Isotopic scaling of Dunham coefficients and the inversion of ⁶³CuH–⁶⁵CuH band shifts

1. Premises and conventions

A diatomic molecule in a ¹Σ state has the reduced mass μ = M₁M₂/(M₁ + M₂), formed here from atomic masses, and the vibrational and rotational quantum numbers v and J. Energies are measured from the minimum of the potential. The Dunham coefficients Y_lm are the wavenumbers defined by

E(v,J)/(hc) = Σ Y_lm (v + ½)^l [J(J+1)]^m,   l, m = 0, 1, 2, …   (1)

The vibrational term is G(v) = E(v,0)/(hc), with ω_e = Y_10 and ω_e x_e = −Y_20. Three premises fix the range of validity.

P1. All isotopologues move on one Born–Oppenheimer curve V(r), which does not depend on the masses.

P2. V is analytic near its minimum at r_e, with V(r_e) = 0 and f = V″(r_e) > 0. The levels considered have two turning points and lie where series (1) converges.

P3. The levels obey the first-order WKB condition, with the centrifugal energy written as ħ²J(J+1)/(2μr²).

A subscript i marks a second isotopologue, and

ρ = √(μ/μ_i),   ε = 1 − ρ.

The origin of the band from v to v + 1 is ν(v) = G(v+1) − G(v). Its shift is defined as s(v) = ν(v) − ν_i(v), the first isotopologue minus the second.

2. Statements

Scaling law. Under P1–P3 the energy depends on v, J and μ through the two variables ξ = (v + ½)/√μ and η = J(J+1)/μ alone, and

Y_lm = U_lm μ^(−(l+2m)/2),   Y_lm,i = ρ^(l+2m) Y_lm,   (2)

where the U_lm are common to all isotopologues. Thus ω_e scales with ρ, ω_e x_e and the rotational constant Y_01 with ρ², Y_11 with ρ³ and Y_02 with ρ⁴. A vibrational level is displaced by

G_i(v) − G(v) = ω_e(ρ − 1)(v + ½) − ω_e x_e(ρ² − 1)(v + ½)² + Y_30(ρ³ − 1)(v + ½)³ + …   (3)

Morse curve. For V = hcD[1 − exp(−a(r − r_e))]² with a·r_e > ln 2, G(v) ends with its quadratic term for all levels with v + ½ < ω_e/(2ω_e x_e), and

D = ω_e²/(4ω_e x_e),   a = √(2μhc ω_e x_e)/ħ.   (4)

Inversion. Let three successive bands of a Morse curve be labelled j = −1, 0, +1, with upper levels v + 1 = N + j and the integer N unknown. From their origins ν₋, ν₀, ν₊ and shifts s₋, s₀, s₊ form

A = (ν₋ + ν₀ + ν₊)/3,   b = (ν₋ − ν₊)/2,   S = (s₋ + s₀ + s₊)/3.

The origins leave N undetermined. For ρ ≠ 1 the shifts fix it, because

N* = (A − S/ε)/(ρb)   (5)

equals N for error-free data. For data with errors N is taken as the integer nearest to N*. Then

ω_e = A + Nb,   ω_e x_e = b/2.   (6)

Error law. Let the six data have independent errors of zero mean, with standard deviation σ_ν for each origin and σ_s for each shift, and let the masses be free of error. To first order in the errors,

σ(N*)² = [σ_ν²/3 + σ_s²/(3ε²) + ρ²N*²σ_ν²/2]/(ρb)².   (7)

Once the integer N is fixed,

σ(ω_e)² = (1/3 + N²/2)σ_ν²,   σ(ω_e x_e)² = σ_ν²/8,   cov(ω_e, ω_e x_e) = Nσ_ν²/4.   (8)

3. Proof of the scaling law

By P3, with the integral taken between the turning points,

√(2μ) ∫ √[E − V(r) − ħ²J(J+1)/(2μr²)] dr = πħ(v + ½).

Division by √μ gives

√2 ∫ √[E − V_η(r)] dr = πħξ,   V_η(r) = V(r) + ħ²η/(2r²).   (9)

By P1 no mass remains in (9) outside ξ and η. The left side rises strictly with E, since both the integrand and the interval grow. Equation (9) therefore defines one function E(ξ,η) for all isotopologues.

This function has a power series. By P2 and the implicit function theorem, V_η has for small η a minimum whose position and value V₀(η) are analytic in η. Define y by y² = V_η − V₀, with the sign of the displacement from that minimum. Then dr/dy = Σ c_p(η) y^p with c₀ > 0. With w = E − V₀, the integral in (9) becomes

Σ c_p ∫ y^p √(w − y²) dy,   −√w ≤ y ≤ √w.

Terms of odd p vanish. A term of even p is proportional to w^(1+p/2), and the first is πc₀w/2. Hence ξ is a power series in w with a nonzero linear coefficient, and the inverse function theorem makes w, and with it E, analytic in ξ and η:

E/(hc) = Σ U_lm ξ^l η^m.

Since ξ^l η^m = (v + ½)^l [J(J+1)]^m μ^(−l/2−m), comparison with (1) gives (2). Subtracting the series with J = 0 for the two isotopologues gives (3).

The lowest coefficients follow from the same steps. At ξ = 0 the energy is V₀ = ħ²η/(2r_e²) + …, so U_00 = 0 and hcU_01 = ħ²/(2r_e²). At η = 0 one has c₀ = √(2/f), so hcU_10 = ħ√f.

4. Proof for the Morse curve

Put η = 0, z = 1 − exp(−a(r − r_e)) and E = hcDq² with 0 < q < 1. The turning points are z = ±q, and the inner one lies at positive r because a·r_e > ln 2. With dr = dz/[a(1 − z)], the integral in (9) is √(hcD)/a times

K = ∫ √(q² − z²) dz/(1 − z),   −q ≤ z ≤ q.

The substitution z = q sin θ gives dK/d(q²) = ½∫dθ/(1 − q sin θ) = π/[2√(1 − q²)], where θ runs from −π/2 to π/2. As K vanishes at q = 0, K = π[1 − √(1 − q²)].

Condition (9) now reads 1 − √(1 − q²) = t with t = ħaξ/√(2hcD). For t < 1 its solution is q² = 2t − t², that is

E = ħa√(2hcD) ξ − ħ²a²ξ²/2.

Thus ω_e = ħa√[2D/(hcμ)] and ω_e x_e = ħ²a²/(2hcμ). Solving for D and a gives (4), and t < 1 becomes v + ½ < ω_e/(2ω_e x_e). The distance r_e does not enter these levels, so band origins and their shifts do not determine it.

5. Proof of the inversion and the error law

For the quadratic G(v) the origins are

ν(v) = ω_e − 2ω_e x_e(v + 1).

With v + 1 = N + j this gives b = 2ω_e x_e and A = ω_e − Nb, which is (6). Raising N by one and ω_e by b leaves all three origins unchanged, so they cannot fix N.

By (2), ν_i(v) = ρω_e − ρ²b(v + 1). Since 1 − ρ² = ε(1 + ρ),

s(v) = ε[ω_e − (1 + ρ)b(v + 1)] = ε[ν(v) − ρb(v + 1)].   (10)

The mean over the three bands is S = ε(A − ρbN), and solving for N gives (5). At fixed origins, each unit of N lowers every shift by ρbε.

The quantities A, b and S have the variances σ_ν²/3, σ_ν²/2 and σ_s²/3. A and b are uncorrelated because their weight vectors (1, 1, 1)/3 and (1, 0, −1)/2 are orthogonal, and S is formed from other data. The derivatives of (5) are

∂N*/∂A = 1/(ρb),   ∂N*/∂S = −1/(ρbε),   ∂N*/∂b = −N*/b.

Adding their squares, each multiplied by its variance, gives (7). At fixed N the relations (6) are linear in A and b, and the same rule gives (8). Applied to D = (A + Nb)²/(2b) and to a ∝ √b, it gives to first order

σ(D) = (ω_e/b) σ_ν √{1/3 + ½[N − ω_e/(2b)]²},   σ(a) = aσ_ν/(2√2 b).   (11)

6. Data for ⁶³CuH and ⁶⁵CuH

The following values are made for the exercise. They stand for three successive bands of unknown numbering, and a Morse curve is assumed as the model. The inferred parameters belong to this model and these data, not to the real molecule.

Band j     Origin of ⁶³CuH (cm⁻¹)     Shift, ⁶³CuH − ⁶⁵CuH (cm⁻¹)
−1         1717.66                    0.362
0          1643.40                    0.328
+1         1569.17                    0.291

The independent standard errors, rounding included, are σ_ν = 0.01 cm⁻¹ and σ_s = 0.001 cm⁻¹. The given masses are 62.929597 amu for ⁶³Cu, 64.927790 amu for ⁶⁵Cu and 1.007825 amu for ¹H. Sought are the numbering, the coefficients U_10 and U_20, and the curve parameters D and a.

7. Solution

With ⁶⁵CuH as the second isotopologue, μ = 0.991939 amu, μ_i = 0.992420 amu and ε = 2.4258 × 10⁻⁴. The data give

A = 1643.410 cm⁻¹,   b = 74.245 cm⁻¹,   S = 0.3270 cm⁻¹.

Equations (5) and (7) yield

N* = 3.980 ± 0.032.

The shifts contribute 0.032 to this error and the origins 3.9 × 10⁻⁴, added in quadrature. The shifts dominate because their error is divided by ε. The nearest integer, N = 4, lies within two standard errors of N*. The three bands are therefore 2 → 3, 3 → 4 and 4 → 5.

Each trial integer predicts the three shifts through (6) and (10). Let χ² be the sum of the squared differences between given and predicted shifts, divided by σ_s². At the inferred N the errors of A and b contribute less than σ_s/50 to each prediction, so the expectation of χ² for a correct numbering is close to 3.

Trial N     ω_e (cm⁻¹)     Predicted S (cm⁻¹)     χ²
3           1866.14        0.3446                 936
4           1940.39        0.3266                 2.4
5           2014.63        0.3086                 1014

Both neighbouring numberings are rejected. For the accepted one, (6) and (8) give for ⁶³CuH

ω_e = 1940.390 ± 0.029 cm⁻¹,
ω_e x_e = 37.1225 ± 0.0035 cm⁻¹,

with a correlation coefficient of 0.980. The highest level used has v + ½ below the bound ω_e/(2ω_e x_e) = 26.1, as the Morse result requires.

How clearly do the shifts single out one numbering? The plot shows the shift predicted by (10) against the band origin ν for three trial integers, with v + 1 = N + (A − ν)/b and with A, b and ε held at the values above. The lines are parallel and lie ρbε = 0.0180 cm⁻¹ apart, or 18 times σ_s, and all three given shifts follow the line for N = 4.

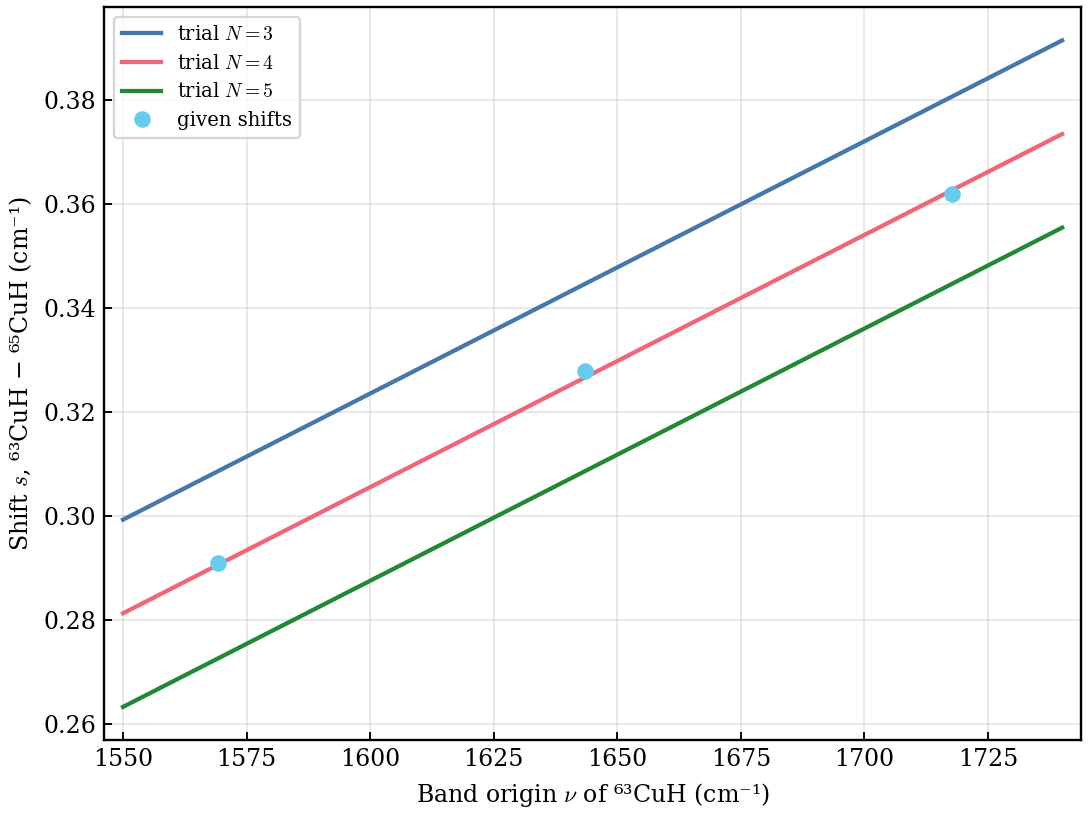

The precision of ω_e rests on N being an integer. With N* in its place, (6) becomes ω_e = [(1 + ρ)A − S/ε]/ρ, whose standard error is √[(1 + ρ)²σ_ν²/3 + σ_s²/(3ε²)]/ρ = 2.4 cm⁻¹.

Equations (2), (4) and (11) give the parameters common to both isotopologues:

U_10 = 1932.553 ± 0.029 cm⁻¹ amu^(1/2),
U_20 = −36.8233 ± 0.0035 cm⁻¹ amu,
D = 25356.0 ± 1.7 cm⁻¹,
a = 1.47796 ± 0.00007 Å⁻¹.

For ⁶⁵CuH the scaling law gives ω_e = 1939.919 cm⁻¹ and ω_e x_e = 37.1045 cm⁻¹. The band 0 → 1, which is absent from the data, is predicted at 1866.14 cm⁻¹ for ⁶³CuH, with a shift of 0.4347 cm⁻¹.

8. Common errors and dependence on the premises

Calibration. A common factor on all origins and shifts cancels in (5). It leaves the numbering unchanged and multiplies ω_e, ω_e x_e and D.

Offset of the shifts. A common offset Δ changes N* by −Δ/(ρbε). An offset of magnitude 0.0090 cm⁻¹ moves N* by half a unit.

Mass ratio. With ρ = 1 − ε, equation (5) gives ∂N*/∂ε = S/(ρbε²) + N*/ρ. To first order, a relative error of 2.8 % in ε moves N* by half a unit.

Departure from the scaling law. Suppose that ω_e of ⁶⁵CuH is ρω_e(1 + κ) instead of ρω_e, with the other coefficients unchanged. Every shift then changes by −κρω_e, and N* changes by κω_e/(bε). For otherwise error-free data the rounding returns the true N as long as

|κ| < bε/(2ω_e) = 4.6 × 10⁻⁶.

Cubic term. A coefficient Y_30 adds Y_30[3(v + 1)² + ¼] to ν(v). The second difference C = ν₋ − 2ν₀ + ν₊, which vanishes for the Morse curve, then equals 6Y_30 and has the standard error √6 σ_ν. The data give C = 0.030 ± 0.024 cm⁻¹, within two standard errors of zero, so they are consistent with the assumed curve.

If Y_30 is nevertheless left free at the same N, then A + Nb = ω_e − (3N² − 9/4)Y_30, and

ω_e = A + Nb + (3N² − 9/4)C/6.

The weight vector (1, −2, 1) of C is orthogonal to those of A and b, so the variance of ω_e in (8) grows by (3N² − 9/4)²σ_ν²/6. The result is ω_e = 1940.62 ± 0.19 cm⁻¹, with a standard error 6.5 times that obtained on the Morse curve.